Completion of diffusion-controlled germanide growth in a temperature ramp: a solvable one-layer model

1. Model and conventions

A nickel film of thickness d lies on germanium, which is present in excess. One nickel germanide layer grows between them and has thickness x at time t, with x = 0 at the start. Nickel crosses the layer by steady-state diffusion, and both interface reactions are taken to be fast. If Δc is the drop in nickel concentration across the layer, D the diffusion coefficient and Ω the germanide volume formed per arriving nickel atom, the flux is DΔc/x and the layer grows as

dx/dt = ΩDΔc/x.

Multiplication by 2x gives the parabolic law in the convention used here:

d(x²)/dt = K(T), K(T) = 2ΩDΔc = K₀ exp(−E/kT). (1)

T is the absolute temperature, k the Boltzmann constant and E the activation energy of the product DΔc. K₀, E and Ω are taken as independent of temperature. At constant temperature, (1) gives x² = Kt.

Growth ends when the nickel is used up. If r is the germanide volume per nickel atom divided by the volume per nickel atom in the film, the metal-limited thickness is

x_f = rd. (2)

The temperature at which x reaches x_f is the completion temperature T_f. The reduced activation energy is u = E/(kT), and its value at completion is u_f. In logarithms of quantities with units, both sides of an equation use the same units.

The statement to be examined concerns a linear ramp, dT/dt = b:

ln(b/T_f²) = ln[K₀k/(E x_f²)] − E/(kT_f), to leading order in 1/u_f. (3)

The model has one layer, one activated coefficient and one stopping condition. Its thermal history can be chosen so that (3) holds without a remainder.

2. The ramp for which the law is exact

Let the reciprocal temperature fall linearly in time from its starting value 1/T₀:

1/T = 1/T₀ − ct, so that dT/dt = cT². (4)

The constant c has the unit K⁻¹ s⁻¹. With w = 1/T and dt = −dw/c, integration of (1) up to completion gives

x_f² = (K₀/c) ∫ exp(−Ew/k) dw, from w = 1/T_f to w = 1/T₀,

x_f² = [K₀k/(cE)] [exp(−E/kT_f) − exp(−E/kT₀)]. (5)

In the cold-start limit T₀ → 0 the second exponential vanishes. Taking the logarithm then gives

ln c = ln[K₀k/(E x_f²)] − E/(kT_f). (6)

By (4), the heating rate at the moment of completion is b_f = cT_f². Hence c = b_f/T_f², and (6) is equation (3) with b read as the heating rate at completion. No expansion in 1/u_f has been made.

Equation (6) can be solved for the completion temperature:

T_f = E / {k ln[K₀k/(E c x_f²)]}, for K₀k/(E c x_f²) > 1. (7)

Two consequences follow. At fixed x_f, a plot of ln c against 1/(kT_f) is a straight line of slope −E. At fixed c, a larger x_f makes the logarithm in (7) smaller and T_f higher.

3. The linear ramp

For dT/dt = b, again in the cold-start limit, (1) gives

b x_f² = K₀ ∫ exp(−E/kT) dT, from T = 0 to T = T_f.

The substitution v = E/(kT), with dT = −(E/k) dv/v², turns this into

b x_f² = (K₀E/k) ∫ e^(−v)/v² dv, from v = u_f to ∞. (8)

Setting v = u_f + s separates the leading factor:

b x_f² = (K₀E/k) [exp(−u_f)/u_f²] g(u_f), (9)

g(u) = ∫ e^(−s)/(1 + s/u)² ds, from s = 0 to ∞. (10)

Integration by parts in (8) expresses the same function through the exponential integral E₁(u) = ∫ e^(−v)/v dv, taken from v = u to ∞:

g(u) = u − u² e^u E₁(u). (11)

Since E/(k u_f²) = kT_f²/E, the logarithm of (9) is

ln(b/T_f²) = ln[K₀k/(E x_f²)] − E/(kT_f) + ln g(u_f). (12)

The last term is the whole difference between the linear ramp and the leading-order law. For y > 0 one has 1 − 2y < 1/(1 + y)² < 1. With y = s/u, and with the integral of s e^(−s) from 0 to ∞ equal to 1, this yields

1 − 2/u < g(u) < 1. (13)

Therefore ln g(u_f) tends to zero as u_f grows, which proves (3).

The factor g also compares the two histories directly. Suppose both ramps pass the same temperature T_f at the same heating rate, b = cT_f². By (5) in the cold-start limit and (9), the value of x² reached in the linear ramp is g(u_f) times that in the reciprocal ramp. The cause is the time spent below T_f: there cT² < b, so the reciprocal ramp stays longer in every temperature interval.

4. Completion temperatures in closed form

Define the dimensionless number

Λ = K₀E/(k b x_f²). (14)

The leading-order law (3) then reads u² e^u = Λ. Taking the square root and dividing by 2 gives (u/2) e^(u/2) = √Λ/2, so that

u_L = 2W(√Λ/2), T_L = E/(k u_L), (15)

where W is the principal branch of the Lambert function, defined by W e^W = z. T_L is also the exact completion temperature of the reciprocal ramp with c = b/T_L².

The linear ramp instead obeys

u_f² exp(u_f) = Λ g(u_f). (16)

Because g < 1 and u² e^u increases with u, u_f is smaller than u_L. The linear ramp thus completes at a higher temperature than (3) predicts. To bound the shift, take the logarithms of (16) and of u_L² exp(u_L) = Λ and subtract:

(u_L − u_f) + 2 ln(u_L/u_f) = −ln g(u_f).

Both terms on the left are positive. With (13), and for u_f > 2, it follows that

0 < (T_f − T_L)/T_L = (u_L − u_f)/u_f < −ln(1 − 2/u_f)/u_f. (17)

5. Numbers for a model nickel film on germanium

The model film has d = 20 nm. The thickness ratio r = 2.5, the activation energy E = 1.4 eV and the prefactor K₀ = 10 cm²/s are assumed parameters, so the temperatures below belong to the model. Equation (2) gives x_f = 50 nm.

For each linear rate b, the table lists the matched constant c = b/T_L², the temperature T_L from (15), the temperature T_f from (16) and their difference.

b (K/s) | c (K⁻¹ s⁻¹) | T_L (K) | T_f (K) | T_f − T_L (K)
1 | 3.33 × 10⁻⁶ | 548.3 | 549.4 | 1.10
3 | 9.30 × 10⁻⁶ | 568.0 | 569.2 | 1.22
10 | 2.86 × 10⁻⁵ | 591.2 | 592.6 | 1.37

At b = 1 K/s, the linear ramp has u_f = 29.6 and g(u_f) = 0.9384. The bound (17) allows a shift of at most 1.30 K, and the tabulated shift lies below it.

6. Activation energy from two heating rates

Let E_K be minus the local slope of ln(b/T_f²) against 1/(kT_f) at fixed x_f. For the reciprocal ramp, with b read as the rate at completion, E_K = E. For the linear ramp, differentiation of (12) gives

E_K = E[1 − g′(u_f)/g(u_f)]. (18)

The derivative follows from (9), in which u^(−2) e^(−u) g(u) is the integral of e^(−v)/v² from u to ∞:

g′/g = 1 + 2/u − 1/g, hence E_K = E/g(u_f) − 2kT_f. (19)

Differentiation of (10) under the integral gives

g′(u) = ∫ (2s/u²) e^(−s)/(1 + s/u)³ ds, from s = 0 to ∞,

so 0 < g′ < 2/u². Together with (13) this leads, for u_f > 2, to

0 < (E − E_K)/E < 2/[u_f(u_f − 2)]. (20)

The correction to the temperature-independent term in (12) is bounded by a quantity of order 1/u_f, whereas the relative correction to the slope is bounded by one of order 1/u_f². The slope is therefore the better protected of the two as u_f grows.

The plot below shows the size −ln g(u_f) of the additional term in (12) and the relative slope correction (E − E_K)/E for the linear ramp, each with its bound from (13) or (20); all four depend on u_f alone. The slope correction is the smaller one over the whole range and falls off faster. At the marked u_f = 29.6, which belongs to the film with d = 20 nm at b = 1 K/s, the two corrections are 0.064 and 0.0020.

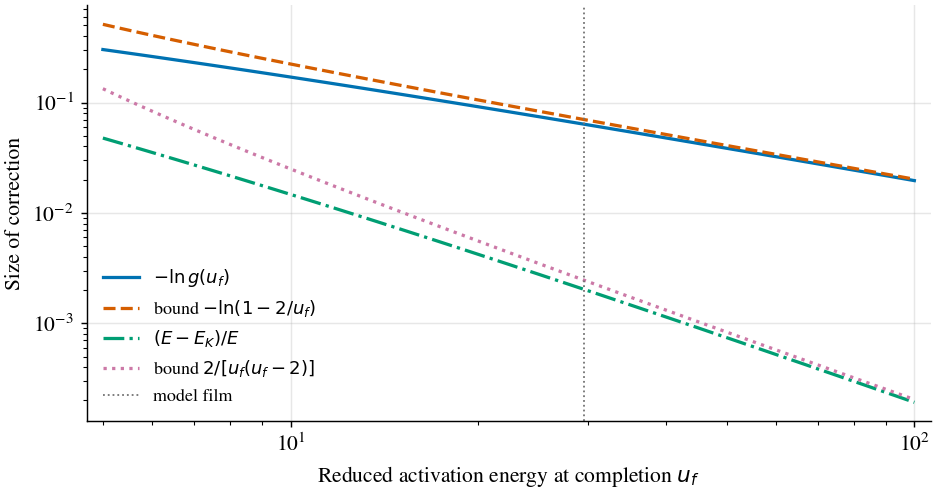

For two rates b₁ and b₃ at the same x_f, the chord through the two points gives

E₁₃ = k ln[(b₃/T₃²)/(b₁/T₁²)] / (1/T₁ − 1/T₃). (21)

The first and last rows of the table, used with the linear-ramp temperatures T_f, give E₁₃ = 1.397 eV. The input was 1.4 eV. With the temperatures T_L, (21) returns the input value, as (6) requires.

The factor T_f² in (3) matters for this evaluation. From (19), minus the slope of ln b alone is E/g(u_f) = E_K + 2kT_f, which exceeds E because g < 1. The same two rows evaluated without the factors T² give 1.495 eV.

7. Thicker films

At fixed b, (14) gives d ln Λ = −2 d ln x_f. Equation (8) states that the integral of e^(−v)/v² from u_f to ∞ equals 1/Λ; its logarithmic derivative with respect to u_f is −1/g(u_f). Hence du_f = −2g(u_f) d ln x_f, and since T_f is proportional to 1/u_f,

dT_f/d ln x_f = 2g(u_f) kT_f²/E > 0. (22)

A thicker nickel film completes at a higher temperature in the linear ramp too, for every positive u_f. At b = 1 K/s the model gives:

d (nm) | x_f (nm) | T_f (K)
10 | 25 | 526.2
20 | 50 | 549.4
40 | 100 | 574.6

For the middle film, (22) gives a slope of 34.9 K per unit of ln x_f.

8. Starting temperature

The cold-start limit adds growth below the actual starting temperature T₀. Let u₀ = E/(kT₀). In the reciprocal ramp the added part of x_f² is the fraction exp[−(u₀ − u_f)], by (5). In the linear ramp it is the ratio of the integral in (8) taken from u₀ to that taken from u_f. Shifting both integration variables to s ≥ 0 shows that this ratio is smaller than exp[−(u₀ − u_f)], because (u₀ + s)² > (u_f + s)².

For T₀ = 300 K and the lowest completion temperature in the two tables, this exponential is 7.8 × 10⁻¹¹. It bounds the added fraction for every entry, since a higher completion temperature means a smaller u_f.

9. Comparison with the general statement

The one-layer model obeys the Kissinger-type law (3) exactly when 1/T falls linearly in time from a cold start and b is the heating rate at completion. In a linear ramp the same model obeys (12), whose additional term ln g(u_f) lies between ln(1 − 2/u_f) and 0 for u_f > 2. In both ramps, completion moves to higher temperature with increasing thickness. Heating rates at fixed x_f give E exactly in the first ramp and within the bound (20) in the second. These results rest on parabolic growth from zero thickness, a single Arrhenius coefficient and a metal-limited final thickness.